Dear Ines,

Your question has a definite form: how many germanium atoms does one 100 eV argon ion rearrange on average, if the thickness of the growing film is all we can read? If one rearrangement removes all the excess volume of an atom, four films are enough to infer that number, to test the exponential law behind it and to put an error on it. The readings below are made for this exercise and rounded as data are.

## The readings

In each film, two marker planes enclose a layer of germanium. The planes are taken to have no thickness and no effect on the ions. Each layer holds $M=$ 5.0 × 10¹⁷ cm⁻² retained atoms, that is, atoms deposited and not sputtered away again. Growth continued above the upper plane at the same ion-to-atom ratio, until further ions could no longer reach the layer. The fluence $\Phi$ is the number of ions per area that arrived while $M$ atoms per area were retained, so $R=\Phi/M$ is the number of ions per retained atom.

| Film | $\Phi$ (cm⁻²) | $R$ | Layer thickness $h$ (nm) |
|---|---|---|---|
| 0 | 0 | 0 | 128.4 |
| 1 | 2.0 × 10¹⁶ | 0.040 | 119.2 |
| 2 | 4.0 × 10¹⁶ | 0.080 | 115.6 |
| 3 | 6.0 × 10¹⁶ | 0.12 | 114.4 |

Each thickness has an independent standard error $\sigma=$ 0.2 nm. The fluence scale has a standard error of 5 percent, common to all films. The count $M$ is taken as free of error.

The unknowns are the mean number $N_c$ of atoms rearranged per ion, the volume $v_d$ per atom of rearranged material, and the excess volume $w$ carried by an atom that has never been rearranged. I use films 0, 1 and 2 to find them and keep film 3 for a test.

## How many atoms are missed

Thickness is an awkward measure of depth here, because the film densifies while it grows. I therefore measure the depth of an atom by its overburden $m$, the number of retained atoms per area above it. The premises are these:

- Ions arrive independently, at a constant mean flux $J_i$ and uniformly over the surface.
- The overburden of an atom in the layer rises from zero at the constant rate $J_a$, the net flux of retained atoms. Hence $R=J_i/J_a$.
- An ion striking at lateral offset $\mathbf r$ from an atom with overburden $m$ rearranges it with probability $p(\mathbf r,m)$. Different ions do so independently, and the function $p$ is the same for all films.
- An atom stays at its lateral position until it is first rearranged.

Since a slice $dm$ of overburden contains $dm$ atoms per area, the mean number rearranged by one ion is

$$N_c=\int d^2r\int_0^\infty dm\;p(\mathbf r,m).$$

Take a patch of area $S$ around the atom and an overburden $m_c$, both large enough that $p$ vanishes beyond them. While the overburden rises from 0 to $m_c$, the number of ions striking the patch has a Poisson distribution with mean

$$\lambda=J_iS\,\frac{m_c}{J_a}=R\,S\,m_c.$$

Each of these ions finds the atom at a random offset in the patch and at a random overburden between 0 and $m_c$, both uniformly distributed. The probability that it rearranges the atom is therefore

$$q=\frac{1}{S\,m_c}\int d^2r\int_0^{m_c}dm\;p(\mathbf r,m)=\frac{N_c}{S\,m_c}.$$

The atom is missed if all the ions fail. Averaging $(1-q)^k$ over the Poisson number $k$ gives

$$f=\sum_{k=0}^{\infty}e^{-\lambda}\frac{\lambda^k}{k!}(1-q)^k=e^{-\lambda q}=e^{-RN_c}.\tag{1}$$

The patch and the ceiling $m_c$ have dropped out. So has the shape of the region: $p$ enters through its integral alone.

Two regions show what this means. In the first, $p=1$ inside the half-ellipsoid $r^2/a_0^2+m^2/b_0^2<1$ with $m>0$, and $p=0$ outside. Its cross-section is largest at the surface, and

$$N_c=\int_0^{b_0}\pi a_0^2\left(1-\frac{m^2}{b_0^2}\right)dm=\frac{2}{3}\pi a_0^2b_0.$$

In the second, $p=4(m/b_0)(1-m/b_0)$ inside a cylinder of radius $a_0$ and depth $b_0$. This ion leaves the surface itself alone and acts most strongly at half depth. Its integral is

$$N_c=\pi a_0^2\int_0^{b_0}4\,\frac{m}{b_0}\left(1-\frac{m}{b_0}\right)dm=\frac{2}{3}\pi a_0^2b_0,$$

the same number. The two kinds of ion leave the same fraction of the layer untouched, because growth carries every atom through all depths of the region.

## From missed atoms to thickness

Now let one rearrangement remove the whole excess volume of an atom. A rearranged atom then occupies $v_d$ and a missed one $v_d+w$. With $H=Mv_d$ and $W=Mw$, the layer has the thickness

$$h(R)=H+W e^{-RN_c}.\tag{2}$$

The cap above the upper marker matters at this point. Without it, the uppermost atoms would not have passed through the whole depth of the region, and equation (1) would not yet apply to them.

The first three films have equally spaced ratios $0$, $R_1$ and $2R_1$, with $R_1=$ 0.040. Write $x=e^{-R_1N_c}$, and call the two successive drops in thickness $a$ and $b$:

$$a=h_0-h_1=W(1-x),\qquad b=h_1-h_2=Wx(1-x).$$

Their ratio is $b/a=x$, and their difference is $a-b=W(1-x)^2$. Hence

$$N_c=\frac{1}{R_1}\ln\frac{a}{b},\qquad W=\frac{a^2}{a-b},\qquad H=h_0-W.\tag{3}$$

The readings give $a=$ 9.2 nm and $b=$ 3.6 nm, so $x=$ 0.391. The parameters follow:

- $N_c=$ 23.5 atoms per ion;
- $W=$ 15.1 nm, or $w=$ 0.00302 nm³ per missed atom;
- $H=$ 113.3 nm, or $v_d=$ 0.0227 nm³ per rearranged atom.

The missed fraction is $x=$ 0.391 in film 1, $x^2=$ 0.153 in film 2 and $x^3=$ 0.060 in film 3. These values belong to the model and to the readings made for this exercise.

## How the thickness errors carry through

**The number of atoms.** Differentiate $R_1N_c=\ln(h_0-h_1)-\ln(h_1-h_2)$ with respect to each reading:

$$R_1\,\delta N_c=\frac{\delta h_0}{a}-\left(\frac1a+\frac1b\right)\delta h_1+\frac{\delta h_2}{b}.$$

The errors are independent and have equal variance, so the squares of the coefficients add. Inserting $a=W(1-x)$ and $b=Wx(1-x)$, and writing $u=R_1N_c$, I find to first order

$$\frac{\sigma_N}{N_c}=\frac{\sigma}{W}\,g(u),\qquad g(u)=\frac{\sqrt{2(1+x+x^2)}}{u\,x(1-x)},\qquad x=e^{-u}.\tag{4}$$

For your films this is 10.4 percent, and hence $N_c=$ 23.5 ± 2.4 from the thickness errors.

The middle film contributes the share

$$\frac{(1/a+1/b)^2}{1/a^2+1/b^2+(1/a+1/b)^2}=\frac{(1+x)^2}{2(1+x+x^2)}$$

of this variance. The share exceeds one half for every $x$ between 0 and 1, since $(1+x)^2$ is larger than $1+x+x^2$. Here it is 62.7 percent. If you can repeat one thickness measurement, repeat that of film 1: its error enters both drops, with opposite signs.

**The two thicknesses.** The dense thickness can be written as $H=(h_0h_2-h_1^2)/(h_0-2h_1+h_2)$. Its derivatives with respect to $h_0$, $h_1$ and $h_2$ are $x^2$, $-2x$ and $1$, each divided by $(1-x)^2$. Since $W=h_0-H$, the derivatives of $W$ are $1-2x$, $2x$ and $-1$, with the same divisor. Therefore

$$\sigma_H=\sigma\frac{\sqrt{1+4x^2+x^4}}{(1-x)^2},\qquad \sigma_W=\sigma\frac{\sqrt{2-4x+8x^2}}{(1-x)^2}.$$

The results are $H=$ 113.3 ± 0.7 nm and $W=$ 15.1 ± 0.7 nm. Both errors exceed $\sigma$.

**Rounding.** A reading printed to one decimal may be off by up to $\delta=$ 0.05 nm. By equation (3), $N_c$ rises with $a$ and falls with $b$. Its largest value is reached when $h_0$ and $h_2$ are raised by $\delta$ and $h_1$ is lowered by $\delta$; the opposite shifts give the smallest. Without any linearisation,

$$\frac{1}{R_1}\ln\frac{a-2\delta}{b+2\delta}\le N_c\le\frac{1}{R_1}\ln\frac{a+2\delta}{b-2\delta}.$$

This interval runs from 22.5 to 24.4, and it lies inside the standard error found above.

## Errors common to all films

A common offset in thickness cancels in $a$ and $b$. A common scale factor in thickness cancels in $a/b$. Neither affects $N_c$.

The fluence scale does. If the true ratios are $(1+\eta)R$, then $N_c$ must be divided by $1+\eta$ to leave the exponent in equation (2) unchanged. To first order, the relative error of the fluence scale passes to $N_c$ in full. It is independent of the thickness errors, so the variances add:

$$\left(\frac{\sigma_N}{N_c}\right)_{\rm total}=\sqrt{\left(\frac{\sigma}{W}g(u)\right)^2+\sigma_\eta^2}.$$

With $\sigma_\eta=$ 5 percent, the total is 11.5 percent, and the final value is $N_c=$ 23.5 ± 2.7 atoms per ion.

## The test with film 3

Three readings fix three parameters, so films 0 to 2 cannot contradict equation (2) as long as $a>b>0$. Film 3 can. Its ratio is $3R_1$, and the next drop in thickness must be $bx$:

$$h_3^{\rm pred}=h_2-\frac{b^2}{a}.$$

This gives 114.2 nm, against a reading of 114.4 nm. The derivatives of the prediction with respect to $h_0$, $h_1$ and $h_2$ are $x^2$, $-(2x+x^2)$ and $1+2x$. Adding the variance of the fourth reading itself, the difference has the standard error

$$\sigma\sqrt{1+x^4+(2x+x^2)^2+(1+2x)^2},$$

which is 0.45 nm. The difference of 0.21 nm is smaller, so film 3 agrees with the exponential within one standard error.

The plot below shows the four thickness readings against $R$, together with equation (2) for $N_c=$ 23.5, $W=$ 15.1 nm and $H=$ 113.3 nm. The curve passes through films 0 to 2 by construction; film 3, which played no part in fixing it, lies almost on it. The successive drops shrink as the thickness approaches $H$.

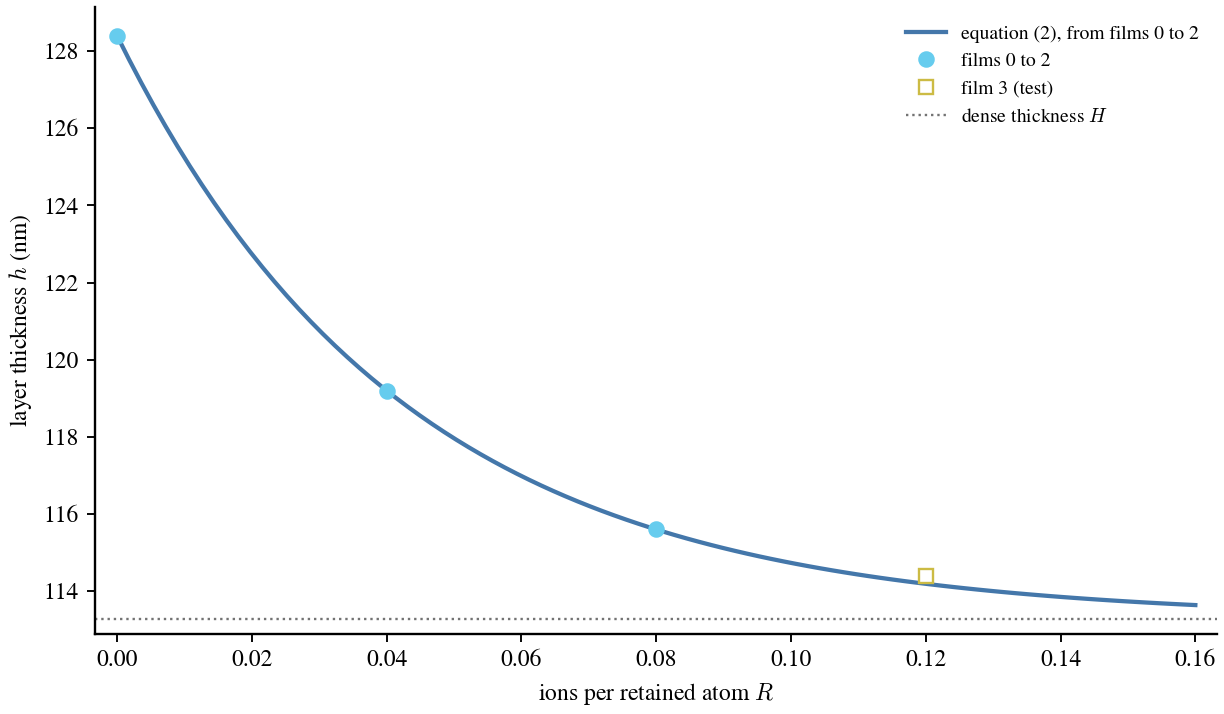

## What the exponential does not tell you

I assumed that one rearrangement removes all the excess volume of an atom. Suppose instead that each rearrangement leaves a fraction $s$ of the excess present before it, with $0\le s<1$. Suppose also that rearranged atoms keep their overburden, so that the number of rearrangements per atom remains a Poisson number with mean $RN_c$. The mean excess per atom is then

$$w\sum_{k=0}^{\infty}e^{-RN_c}\frac{(RN_c)^k}{k!}s^k=w\,e^{-RN_c(1-s)}.$$

This is again an exponential. Thickness readings at any set of ratios yield the product $N_c(1-s)$ and cannot separate its factors. The value of $N_c$ found above is the one for $s=0$; for any larger $s$ the region contains more atoms, by the factor $1/(1-s)$. Agreement of film 3 therefore supports the exponential law, but says nothing about $s$.

## The ratio you need

To bring the excess volume down to a fraction $\varepsilon$ of its value without ions, set the exponential equal to $\varepsilon$:

$$R_\varepsilon=\frac{\ln(1/\varepsilon)}{N_c}=R_1\frac{\ln(1/\varepsilon)}{\ln(a/b)}.\tag{5}$$

For $\varepsilon=$ 10 percent, this is $R_\varepsilon=$ 0.0982 ± 0.01 ions per retained atom on your fluence scale. The scale error does not enter as long as you set the ratio with the same fluence meter, because $R_\varepsilon$ is then a multiple of $R_1$ as read. The unknown $s$ does not enter either, since the same product $N_c(1-s)$ governs the readings and the target. At this ratio the ions bring 9.82 eV to the film per retained atom.

The simpler overlap condition $RN_c=1$ means that each atom is rearranged once on average. By equation (1) it still leaves the fraction $e^{-1}$, or 36.8 percent, untouched. Random impacts overlap on some atoms before they have reached others.

## A better spacing for the next series

Equation (4) also tells you how to choose $R_1$. At fixed $\sigma$ and $W$, the relative error is smallest where $g(u)$ is. Setting the derivative of $\ln g$ to zero, with $dx/du=-x$, gives

$$1-\frac1u-\frac{x}{1-x}-\frac{x+2x^2}{2(1+x+x^2)}=0,\qquad x=e^{-u}.$$

As $u$ grows, $1/u$ falls and $x$ falls with it. The two fractions in $x$ both increase with $x$; for the second, the numerator of the derivative of $(x+2x^2)/(1+x+x^2)$ is $1+4x+x^2>0$. The left-hand side therefore rises steadily with $u$, from $-\infty$ to 1, and has a single zero. It lies at $u=$ 1.59, and since the derivative changes from negative to positive there, it is the minimum of $g$.

Your present series has $u=$ 0.938. With the inferred $N_c$, the best step is $R_1=$ 0.068, so the three films should be grown at 0, 0.068 and 0.14 ions per retained atom. With the same thickness error, the thickness part of the relative error in $N_c$ would fall from 10.4 to 8.09 percent.

Yours,
Tomas